Harmonic inversion of an O K-edge orbital-pair signal

1. Signal and data

I want the energies and weights of the oxygen K-edge lines in one orbital pair of a model gate-oxide cluster. A pair a consists of an O 1s orbital and an empty orbital. I take linear response to a weak kick at t = 0 in the Tamm–Dancoff form: the vector x of pair amplitudes obeys iħ dx/dt = Hx, with H constant, real and symmetric. After a common factor is divided out, x(0) = μ, the real vector of pair dipoles. With real orthonormal eigenvectors X_k and energies E_k of H, the pair's share of the dipole signal is

μ_a x_a(t) = Σ_k d_k exp(−iE_k t/ħ),   d_k = μ_a X_ak (X_k·μ).

Summed over pairs, the weights give the line strength (X_k·μ)². The weight in a single pair is real and can have either sign.

I multiply the signal by the carrier exp(iE_c t/ħ) and sample it at t = nτ. For K lines with distinct energies and nonzero weights,

c_n = Σ_k d_k u_kⁿ,   u_k = exp(−iω_k τ),   ω_k = (E_k − E_c)/ħ.   (1)

The samples fix ω_k modulo 2π/τ. I assume |ω_k|τ < π, so that

E_k = E_c − (ħ/τ) arg u_k.   (2)

With E_c = 535 eV and τ = 0.4 fs, this confines the lines to within 5.17 eV of the carrier. The following samples, in arbitrary units, were made for the exercise and rounded to four decimals.

n    Re c_n    Im c_n
0    0.4500    0
1    0.4487    -0.1660
2    0.3913    -0.3895
3    0.1763    -0.6244
4    -0.2206    -0.7171
5    -0.6675    -0.5176
6    -0.9238    -0.0207
7    -0.7949    0.5789

I model the errors of all real and imaginary parts as independent and uniform over one rounding step q = 0.0001. Each then has zero mean and standard deviation σ_c = q/√12 = 2.89 × 10⁻⁵.

I assume that at most two lines contribute to this pair. A single line would keep |c_n| constant, whereas |c₀| = 0.4500 and |c₇| = 0.9834. Hence K = 2.

2. Padé form and the Hankel pencil

For |z| > 1 the geometric series gives the z-transform

C(z) = Σ_{n≥0} c_n z⁻ⁿ = Σ_k d_k/(1 − u_k/z).

In the variable 1/z this is a ratio of polynomials of degrees K − 1 and K, so C is its own Padé approximant of that order. With the constant term of the denominator set to 1, it has K free coefficients in the numerator and K in the denominator.

To find them I form the K × K Hankel matrices (U_p)_nm = c_{n+m+p}, with p = 0, 1 and n, m = 0, …, K − 1. They contain twice as many samples as there are lines, starting with c₀. Let V_nk = u_kⁿ, D = diag(d_k) and Λ = diag(u_k), and let ᵀ denote the transpose without complex conjugation. Equation (1) becomes

U₀ = VDVᵀ,   U₁ = VDΛVᵀ.

The Vandermonde matrix V is invertible because the u_k are distinct. Therefore

det(U₁ − uU₀) = (det V)² Π_k d_k(u_k − u),

and the poles of C are the eigenvalues of

U₁B_k = u_k U₀B_k.   (3)

The matrix B = (Vᵀ)⁻¹D^(−1/2) has these eigenvectors as columns and satisfies BᵀU₀B = 1. The vector c of the first K samples equals Vd, where d is the vector of weights, so B_kᵀc = √d_k and

d_k = (Σ_n B_nk c_n)².   (4)

The square removes the choice of branch of the root. Thus two samples per line fix all poles and weights.

For K = 2, equation (3) reduces to the quadratic

(c₀c₂ − c₁²)u² + (c₁c₂ − c₀c₃)u + (c₁c₃ − c₂²) = 0.

Numbering the lines by rising energy, I obtain from the first four samples

u₁ = 0.8445 − 0.5367 i,   u₂ = 0.6071 − 0.7913 i,

and from (2) the energies 535.932 eV and 536.508 eV.

3. Filter diagonalisation

To use the samples c₀, …, c_{2M−1} with M > K, I enlarge U₀ and U₁ to M × M and project them on a few Fourier vectors. The grid points z_m = exp(−2πim/M), m = 0, …, M − 1, correspond to frequencies spaced by 2π/(Mτ). I retain J neighbouring points and define

F_nm = z_m⁻ⁿ,   Ũ_p = FᵀU_pF,

with n = 0, …, M − 1 and m running over the retained points. Inserting (1) gives

Ũ_p = GDΛᵖGᵀ,   G_mk = g_m(u_k),   g_m(z) = Σ_{n=0}^{M−1} (z/z_m)ⁿ.

The polynomial g_m equals M at z_m and vanishes at every other grid point. The retained g_m are therefore linearly independent and share the factor

h(z) = Π (z − z_l),

where l runs over the M − J omitted points. They span the products of h with all polynomials of degree below J.

For J = K it follows that G is an invertible matrix times a Vandermonde matrix times diag(h(u_k)). It is invertible provided no line lies on an omitted grid point. The argument of section 2 then holds with G in place of V: the pencil Ũ₁ − uŨ₀ has the eigenvalues u_k, and (4) holds with B = F(Gᵀ)⁻¹D^(−1/2) and the first M samples.

For the error analysis I attach to each eigenvector the polynomial ℓ_k(z) = √d_k Σ_n B_nk zⁿ. It equals 1 at u_k, vanishes at the other poles and contains the factor h, which fixes it:

ℓ_k(z) = [h(z)/h(u_k)] Π_{j≠k} (z − u_j)/(u_k − u_j).   (5)

The Padé solution is the case M = K, h = 1.

My eight samples give M = 4. I retain m = 0 and 1, at 535 eV and 537.58 eV, because these points bracket both Padé energies. The columns of F are (1, 1, 1, 1) and (1, i, −1, −i), and h(z) = (z + 1)(z − i). The filtered problem yields

u₁ = 0.84443 − 0.53536 i,   u₂ = 0.60822 − 0.79436 i.

4. Length of the record

I define the record length as T = 2Mτ and assign one grid step to each retained point. The window then has the width W = 2πJ/(Mτ) = 4πJ/T. If ρ is the mean number of lines per unit angular frequency in this window, it holds ρW lines. A regular J × J pencil has at most J eigenvalues, so returning all these lines requires J ≥ ρW, or

T ≥ 4πρ.   (6)

This is a necessary count and does not bound the errors. My window holds two lines for two vectors and meets (6) with equality at T = 3.2 fs.

A discrete Fourier transform of the record has the frequency step 2π/T. If I call two lines separated when they lie at least one step apart, it needs T ≥ 2π/δω, with δω the smallest spacing. Since 1/ρ is the mean spacing, (6) is the weaker demand when δω is less than half the mean spacing. For the inferred doublet 2π/δω = 7.13 fs, more than twice my record.

5. How the data errors carry through

I work to first order in the errors δc_n and keep F fixed. For a polynomial f(z) = Σ_n f_n zⁿ I write

δc[f] = Σ_n f_n δc_n,   ‖f‖² = Σ_n |f_n|².

The Hankel structure turns matrix elements into products of polynomials:

√d_j √d_k B_jᵀ δU_p B_k = δc[zᵖ ℓ_j ℓ_k].

The change of an eigenvector stays in the span of the columns of F, so I expand δB_k = Σ_j γ_jk B_j. Varying the projected form of (3) and taking its component along B_j gives

B_jᵀ(δU₁ − u_k δU₀)B_k + (u_j − u_k)γ_jk = δ_jk δu_k,

where δ_jk is the Kronecker symbol. The case j = k gives the shift of the pole:

δu_k = δc[P_k]/d_k,   P_k(z) = (z − u_k) ℓ_k(z)².   (7)

The case j ≠ k gives γ_jk = B_jᵀ(δU₁ − u_k δU₀)B_k/(u_k − u_j). Varying the normalisation gives γ_kk = −½ B_kᵀδU₀B_k. From (4),

δd_k = 2√d_k (B_kᵀδc + Σ_j γ_jk √d_j),

and inserting the coefficients leads to

δd_k = δc[Q_k],   Q_k = 2ℓ_k − ℓ_k² + 2 Σ_{j≠k} (z − u_k) ℓ_j ℓ_k/(u_k − u_j).   (8)

Equation (2) gives δE_k = −(ħ/τ) Im(δu_k/u_k). Under my error model the real and imaginary parts of δc[f] each have the standard deviation σ_c‖f‖. With |u_k| = 1 this yields

σ(E_k) = ħσ_c‖P_k‖/(τ|d_k|),   σ(Re d_k) = σ(Im d_k) = σ_c‖Q_k‖.   (9)

The standard deviation of ln|u_k| is τσ(E_k)/ħ.

For the Padé solution with two lines I can evaluate the norm in closed form. The numerator of P₁ is

(z − u₁)(z − u₂)² = z³ − (u₁ + 2u₂)z² + u₂(u₂ + 2u₁)z − u₁u₂².

With θ = (ω₂ − ω₁)τ, its two middle coefficients each have the squared modulus 5 + 4 cos θ, and its outer ones have modulus 1. The denominator (u₁ − u₂)² has the modulus 4 sin²(θ/2). Exchanging the two lines leaves these moduli unchanged, so

σ(E_k) = ħσ_c √(12 + 8 cos θ) / [4τ|d_k| sin²(θ/2)].   (10)

For small θ this tends to √20 ħσ_c/(τ|d_k|θ²). The smallest spacing, absent from (6), thus returns in the error: in this limit, halving the splitting at fixed τ and σ_c multiplies the energy error by four.

A further line of small weight d′ at u′, left out of the model, acts as a data error δc_n = d′u′ⁿ. By (7) it shifts a pole by d′P_k(u′)/d_k. By (5) the filter multiplies this shift, relative to the Padé solution, by [h(u′)/h(u_k)]², which vanishes at the omitted grid points. For an assumed stray line at 531 eV, outside the window, the factor for line 1 has the modulus 0.030.

6. Inferred parameters

I evaluate (9) and (10) at the inferred poles and weights and quote the real parts of the weights. Each uncertainty is one standard deviation.

Padé, four samples:
E₁ = 535.9316 ± 0.0023 eV,   d₁ = 0.7432 ± 0.0061
E₂ = 536.5079 ± 0.0059 eV,   d₂ = -0.2932 ± 0.0061

Filter diagonalisation, eight samples:
E₁ = 535.92979 ± 0.00016 eV,   d₁ = 0.73995 ± 0.00044
E₂ = 536.50951 ± 0.00040 eV,   d₂ = -0.28998 ± 0.00044

Doubling the record at unchanged size of the eigenproblem reduces the energy errors by the factors 15 and 15. The second weight is negative, so this pair lowers the total strength of line 2.

The plot below shows σ(E₁) from (9) and (10) as line 2 is moved, with E₁ = 535.93 eV, |d₁| = 0.74, τ and σ_c held fixed. The Padé error closely follows its small-θ limit, proportional to 1/θ², and the filtered error lies below it over the whole range. Both grow smoothly as the lines approach each other, and both are still small compared with the splitting at the inferred doublet, which lies well below the Fourier step 2πħ/T = 1.29 eV of the eight samples.

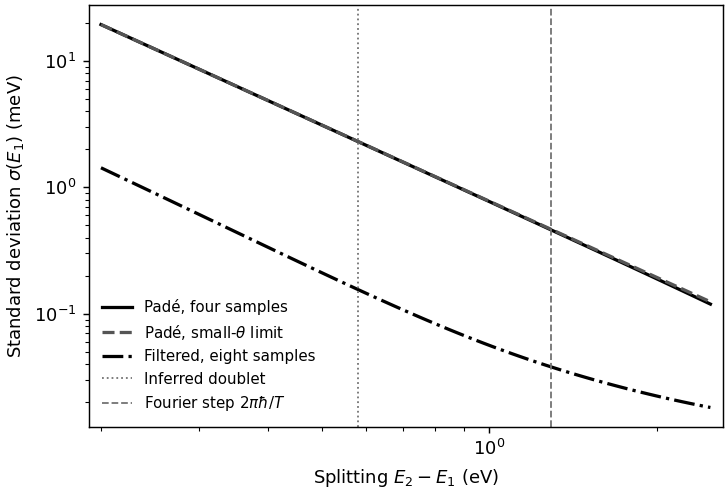

Both energies depend on the same samples, so I take the difference before the norm:

σ(E₂ − E₁) = (ħσ_c/τ) ‖P₂/(d₂u₂) − P₁/(d₁u₁)‖.

The filtered splitting is 579.72 ± 0.48 meV.

I imposed neither |u_k| = 1 nor real weights in solving, which leaves four checks of the model. For the filtered solution, ln|u₁| and ln|u₂| are -1.8 and 1.9 times their standard deviation, and Im d₁ and Im d₂ are -2.3 and 2.3 times theirs. All four lie within three standard deviations of zero.

7. Comparison with the generating values

The samples were generated from (1) with the assumed model values E₁ = 535.93 eV, E₂ = 536.51 eV, d₁ = 0.74 and d₂ = −0.29. All eight estimates of section 6 lie within three standard deviations of these.

The generating values also give the actual rounding errors δc_n. Inserted in (7), they predict that the filtered energies are off by -0.214 meV and -0.488 meV; the differences I find are -0.213 meV and -0.489 meV. For both poles and both weights of the filtered solution, the first-order expressions (7) and (8) reproduce the actual complex errors with a relative deviation below 0.02.